\section*{Corner pullback in electron-beam lithography: response to blur, dose, backscatter and angle}

A large pad is written at 100~kV in a resist film on a membrane. The pullback $d$ is the distance from the drawn corner to the point where the printed contour crosses the bisector of that corner, counted positive into the pad. In which direction, and by how much, does $d$ move when one condition is changed? Six changes are treated: spot width, resist thickness, voltage, dose, substrate and corner angle. Each is answered first by reasoning, which gives a sign and an estimate, and then by calculation.

\subsection*{Model and conventions}

The system is a model of a PMMA film on a silicon nitride membrane. Its widths and its thickness are assumed parameters, so the numbers below belong to the model and not to these materials. The reference case rests on four premises.

\begin{enumerate}
\item The exposure, meaning the energy deposited per unit volume in the bottom plane of the resist, is linear in the dose $D$. The dose is uniform over the drawn pad.
\item The resist clears where the exposure exceeds a fixed threshold. The printed contour is the line on which the two are equal.
\item The pad is isolated, and large enough to be represented by the quadrant $x>0$, $y>0$.
\item The membrane returns no electrons, and the exposure spreads about each point of incidence as a Gaussian,
\begin{equation}
f_\alpha(r)=\frac{1}{\pi\alpha^2}\exp\left(-\frac{r^2}{\alpha^2}\right).
\label{eq:psf}
\end{equation}
\end{enumerate}

This function has unit integral and mean-square radius $\alpha^2$; its standard deviation along one axis is $\alpha/\sqrt2$. The pad level is the exposure deep inside the pad, and $\tau$ is the threshold divided by the pad level. The reference dose $D_0$ gives $\tau=1/2$, so a dose $D$ gives $\tau=D_0/(2D)$.

\subsection*{The reference corner}

The Gaussian is a product of a function of $x$ and a function of $y$, so its convolution with the quadrant is a product of two edge profiles. In units of the pad level the exposure is
\begin{equation}
Q_\alpha(x,y)=S\left(\frac{x}{\alpha}\right)S\left(\frac{y}{\alpha}\right),
\qquad S(u)=\frac{1+\operatorname{erf}u}{2}.
\label{eq:quadrant}
\end{equation}
Far from the corner one factor tends to 1, and the straight edge prints at the position $x_e$ where $S(x_e/\alpha)=\tau$. On the diagonal, $x=y=d/\sqrt2$, the two factors are equal, and each must be $\sqrt\tau$. Since $S$ rises monotonically from 0 to 1, each condition has one solution for $0<\tau<1$:
\begin{equation}
x_e=\alpha\operatorname{erf}^{-1}(2\tau-1),
\qquad
d=\sqrt2\,\alpha\operatorname{erf}^{-1}\left(2\sqrt\tau-1\right).
\label{eq:general}
\end{equation}
At $\tau=1/2$ the straight edges print on their drawn lines. The drawn vertex receives $1/4$ of the pad level and stays below threshold. With $u_0=\operatorname{erf}^{-1}(\sqrt2-1)=0.3853$, the pullback is
\begin{equation}
d=k\alpha,\qquad k=\sqrt2\,u_0=0.545.
\label{eq:pullback}
\end{equation}
The coefficient $k$ is a pure number. Under the four premises and at $\tau=1/2$, the beam and the resist act on the corner through the single length $\alpha$.

To connect $\alpha$ with the process, let the beam spot be a Gaussian of the form \eqref{eq:psf} with width $\alpha_b$. Let forward scattering add an independent Gaussian displacement of width $\alpha_f$. Mean squares of independent displacements add:
\begin{equation}
\alpha^2=\alpha_b^2+\alpha_f^2.
\label{eq:sum}
\end{equation}
Forward scattering is modelled as a sequence of independent small deflections without energy loss, which add a mean-square angle $K$ per unit depth. In a film of thickness $t$, a deflection at depth $z$ acts over the lever arm $t-z$, so
\begin{equation}
\alpha_f^2=\int_0^t K\,(t-z)^2\,dz=\frac{Kt^3}{3}.
\end{equation}
Each deflection is a transverse impulse divided by the electron's momentum $p$. The model takes the impulse to be inversely proportional to the speed $v$ and holds the number of deflections per unit depth fixed. Then $K\propto(pv)^{-2}$, and
\begin{equation}
\alpha_f\propto\frac{t^{3/2}}{pv},
\qquad
pv=\frac{T\,(T+2mc^2)}{T+mc^2}.
\label{eq:forward}
\end{equation}
Here $T=eU$ is the kinetic energy at voltage $U$, and $mc^2$ is the electron's rest energy. The second relation follows from $p^2c^2=T(T+2mc^2)$ and $v=pc^2/(T+mc^2)$.

For the reference case assume $\alpha_b=8$~nm, $t=200$~nm and, at that thickness and 100~kV, $\alpha_f=6$~nm. Then $\alpha=10$~nm, and the reference pullback is $d_0=5.45$~nm. All shifts $\Delta d$ are counted from this value.

\subsection*{Changes 1 to 3: spot width, thickness and voltage}

In these three changes the dose is reset to keep $\tau=1/2$. The straight edges therefore stay in place, and $d$ follows $\alpha$. Let $w=\alpha_f^2/\alpha^2=0.36$ be the share of forward scattering in the mean-square blur. Logarithmic differentiation of \eqref{eq:pullback}, \eqref{eq:sum} and \eqref{eq:forward} gives, to first order,
\begin{equation}
\frac{\Delta d}{d_0}\approx(1-w)\,\Delta\ln\alpha_b+\frac32\,w\,\Delta\ln t-n\,w\,\Delta\ln U,
\label{eq:linear}
\end{equation}
where
\begin{equation}
n=\frac{d\ln(pv)}{d\ln U}=1+\frac{T}{T+2mc^2}-\frac{T}{T+mc^2}=0.925.
\end{equation}
The three sensitivities have magnitudes 0.64, 0.54 and 0.33. For small changes of equal relative size, the spot thus has the largest effect in this model and the voltage the smallest.

\paragraph{The spot widens from 8 to 10 nm.}
\emph{Reasoning.} A wider spot increases $\alpha$, so the corner retreats. The spot supplies the share $1-w$ of the mean-square blur, so the relative change of $d$ is smaller than that of the spot. The first term of \eqref{eq:linear} predicts $\Delta d\approx0.78$~nm.

\emph{Calculation.} Equation \eqref{eq:sum} gives $\alpha=11.7$~nm. The pullback becomes 6.36~nm, a shift of $0.91$~nm.

\paragraph{The resist is thinned from 200 to 160 nm.}
\emph{Reasoning.} A thinner film gives fewer deflections and shorter lever arms. Both reduce $\alpha_f$, so the contour moves toward the drawn vertex. The second term of \eqref{eq:linear} predicts $\Delta d\approx-0.66$~nm.

\emph{Calculation.} Equation \eqref{eq:forward} gives $\alpha_f=4.29$~nm, so $\alpha=9.08$~nm and $d=4.95$~nm. The shift is $-0.50$~nm. It is smaller in magnitude than the estimate, because the share $w$ falls as the film thins. As $t\to0$, the pullback tends to the floor set by the spot, $k\alpha_b=4.36$~nm.

\paragraph{The voltage is lowered from 100 to 80 kV.}
\emph{Reasoning.} A smaller $pv$ makes each deflection larger, so the corner retreats. The third term of \eqref{eq:linear} predicts $\Delta d\approx0.41$~nm.

\emph{Calculation.} The product $pv$ falls from 184 to 149~keV, which raises $\alpha_f$ to 7.39~nm and $\alpha$ to 10.9~nm. The pullback becomes 5.93~nm, a shift of $0.48$~nm.

\subsection*{Change 4: the dose}

The dose is raised to $1.1\,D_0$ or lowered to $0.9\,D_0$ at the reference blur.

\emph{Reasoning.} A higher dose lowers $\tau$, so the whole contour moves outward and $d$ falls. To first order, a point of the contour moves by the change of $\tau$ divided by the local slope of the exposure. From \eqref{eq:quadrant}, the slope across a straight edge at $\tau=1/2$ is $1/(\sqrt\pi\,\alpha)$. The slope along the diagonal at $d_0$ is $e^{-u_0^2}/(\sqrt\pi\,\alpha)$. Hence
\begin{equation}
\Delta x_e\approx\sqrt\pi\,\alpha\,\Delta\tau,
\qquad
\Delta d\approx\sqrt\pi\,e^{u_0^2}\alpha\,\Delta\tau,
\qquad
\Delta\tau\approx-\frac12\,\Delta\ln D.
\label{eq:dose}
\end{equation}
The predicted shifts of $d$ are $-0.98$~nm for the higher dose and $1.08$~nm for the lower.

Because the edges move too, the shape of the corner needs a measure of its own. The printed straight edges, when extended, meet at $(x_e,x_e)$. Define the rounding $\rho$ as the distance along the diagonal from that point to the contour:
\begin{equation}
\rho=d-\sqrt2\,x_e,
\qquad
\Delta\rho\approx\sqrt\pi\,\alpha\left(e^{u_0^2}-\sqrt2\right)\Delta\tau.
\label{eq:rounding}
\end{equation}
Since $e^{u_0^2}=1.16$ is less than $\sqrt2$, the rounding and the pullback respond with opposite signs. A higher dose reduces $d$ and increases $\rho$.

\emph{Calculation.} At the higher dose, \eqref{eq:general} gives $d=4.52$~nm and $x_e=-0.81$~nm, so $\rho=5.66$~nm. At the lower dose it gives $d=6.60$~nm and $x_e=0.99$~nm, so $\rho=5.20$~nm. The contour passes through the drawn vertex when $\tau=1/4$, which takes twice the reference dose. The edges then lie at $x_e=-4.77$~nm, and the rounding has grown to 6.74~nm.

If the drawn edges are shifted by $-x_e$ to put the printed edges back on target, the pullback from the target corner equals $\rho$. With this bias applied, the lower dose gives the sharper corner of the two.

The plot below shows $d$, $x_e$ and $\rho$ against the dose at the fixed blur $\alpha=10$~nm, together with the first-order estimate of $d$ from \eqref{eq:dose}, which is close near $D_0$ and falls too low on either side. As the dose rises, the edge position passes through zero at $D_0$ and the pullback at $2D_0$. The rounding grows throughout, so a higher dose removes the pullback without sharpening the corner.

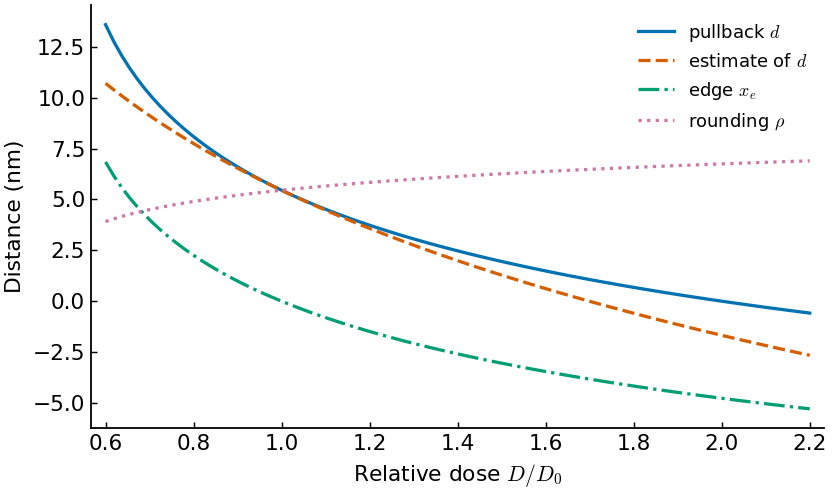

\subsection*{Change 5: a thick substrate replaces the membrane}

Let the substrate leave the forward exposure per unit dose unchanged and add a backscattered Gaussian $f_\beta$ with relative weight $\eta$. Assume $\eta=0.5$ and $\beta=30~\mu$m. The printed contour then obeys
\begin{equation}
\frac{D}{D_0}\left[Q_\alpha(x,y)+\eta\,Q_\beta(x,y)\right]=\frac12.
\label{eq:back}
\end{equation}

\emph{Reasoning.} For $\beta\gg\alpha$, the factor $Q_\beta$ tends to its vertex value $1/4$ throughout the rounded region. Backscatter then acts as a uniform background, and \eqref{eq:general} applies near the corner with $\tau$ replaced by
\begin{equation}
\tau_{\mathrm{eff}}=\frac{D_0}{2D}-\frac{\eta}{4}.
\label{eq:taueff}
\end{equation}
The sign of the response depends on what is done with the dose. If it stays at $D_0$, then $\tau_{\mathrm{eff}}=1/2-\eta/4$, and the added exposure pushes the corner outward.

Suppose instead that the dose is reset so that the long edges print on size. On a drawn edge, at a distance from the corner large against $\beta$, both $Q_\alpha$ and $Q_\beta$ equal $1/2$. Equation \eqref{eq:back} then requires $D=D_0/(1+\eta)$, and $\tau_{\mathrm{eff}}=1/2+\eta/4$. The corner receives half as much backscatter as the edge for which the dose was set, so it retreats.

Both values of $\tau_{\mathrm{eff}}$ lie between 0 and 1 for $\eta<2$. With $\Delta\tau=\mp\eta/4$, equation \eqref{eq:dose} predicts shifts of equal magnitude, 2.57~nm, and opposite sign.

\emph{Calculation.} At unchanged dose, \eqref{eq:general} and \eqref{eq:taueff} give $d=2.855$~nm. At the reset dose they give $d=8.084$~nm. Solving \eqref{eq:back} numerically with the finite $\beta$ gives 2.855~nm and 8.083~nm. At the reset dose the edges near the corner retreat as well: at distances from the vertex large against $\alpha$ and small against $\beta$, they print at $x_e=2.25$~nm.

A local correction follows from the same limit. Multiply the reset dose by a factor $g$ in a patch around the corner that is large against $\alpha$ and small against $\beta$. The background is unchanged in this limit, so the contour obeys
\begin{equation}
g\,Q_\alpha+\frac{\eta}{4}=\frac{1+\eta}{2}.
\end{equation}
The choice $g=1+\eta/2=1.25$ restores $Q_\alpha=1/2$ on the contour. It returns the edges inside the patch to their drawn lines and the pullback to $k\alpha$.

\subsection*{Change 6: the corner angle}

Return to the membrane and the dose $D_0$, and give the corner an interior angle $2\varphi$, with $0<\varphi<\pi$. With $\xi$ measured along the bisector and $\zeta$ across it, the pad is the region $\xi>|\zeta|\cot\varphi$.

\emph{Reasoning.} The exposure at a point equals the probability that a random displacement $(X,Y)$, drawn from the density \eqref{eq:psf}, carries that point into the pad. For the point $(d,0)$ this is the probability that
\begin{equation}
Z=|Y|\cot\varphi-X<d.
\end{equation}
At $\tau=1/2$ the pullback is therefore the median of $Z$. A sharper corner has a larger $\cot\varphi$ and hence a larger pullback. Replacing $\varphi$ by $\pi-\varphi$ reverses the sign of $\cot\varphi$ and, since $X$ is symmetric about zero, the sign of the median.

For an estimate, replace the median by the mean. The mean of $X$ is zero and that of $|Y|$ is $\alpha/\sqrt\pi$, so
\begin{equation}
d\approx\frac{\alpha\cot\varphi}{\sqrt\pi},
\qquad
\Delta d\approx\frac{\alpha}{\sqrt\pi}\,(\cot\varphi-1).
\label{eq:mean}
\end{equation}
For the right angle this gives $0.564\,\alpha$, against $0.545\,\alpha$ from \eqref{eq:pullback}. For interior angles of $60^\circ$, $135^\circ$ and $270^\circ$ it predicts shifts of $4.13$, $-3.30$ and $-11.28$~nm.

\emph{Calculation.} At fixed $q=|Y|/\alpha$, the probability that $Z<d$ is $S(d/\alpha-q\cot\varphi)$. Averaging over $q$ gives the condition for the contour:
\begin{equation}
\frac{2}{\sqrt\pi}\int_0^\infty e^{-q^2}\,S\left(\frac{d}{\alpha}-q\cot\varphi\right)dq=\frac12.
\label{eq:wedge}
\end{equation}
For the right angle its root reproduces \eqref{eq:pullback}. For the three other angles the roots are $d=9.08$, $2.32$ and $-5.45$~nm. The last case is the inner corner of an L-shaped pad. There the contour lies outside the drawn pad by the same distance $k\alpha$ by which it lies inside at an outer right angle.

\subsection*{The responses side by side}

The table lists each change against the reference pullback of 5.45~nm. A positive shift moves the contour into the pad. Every estimate has the sign of the calculated shift and agrees with it within a factor of $3/2$.

\begin{center}
\begin{tabular}{lrrr}
\hline
Change & Estimated $\Delta d$ (nm) & Calculated $\Delta d$ (nm) & $d$ (nm) \\
\hline
Spot width 10 nm & $0.78$ & $0.91$ & $6.36$ \\
Thickness 160 nm & $-0.66$ & $-0.50$ & $4.95$ \\
Voltage 80 kV & $0.41$ & $0.48$ & $5.93$ \\
Dose $1.1\,D_0$ & $-0.98$ & $-0.93$ & $4.52$ \\
Dose $0.9\,D_0$ & $1.08$ & $1.15$ & $6.60$ \\
Substrate, dose unchanged & $-2.57$ & $-2.59$ & $2.86$ \\
Substrate, dose reset & $2.57$ & $2.63$ & $8.08$ \\
Angle $60^\circ$ & $4.13$ & $3.63$ & $9.08$ \\
Angle $135^\circ$ & $-3.30$ & $-3.13$ & $2.32$ \\
Angle $270^\circ$ & $-11.28$ & $-10.90$ & $-5.45$ \\
\hline
\end{tabular}
\end{center}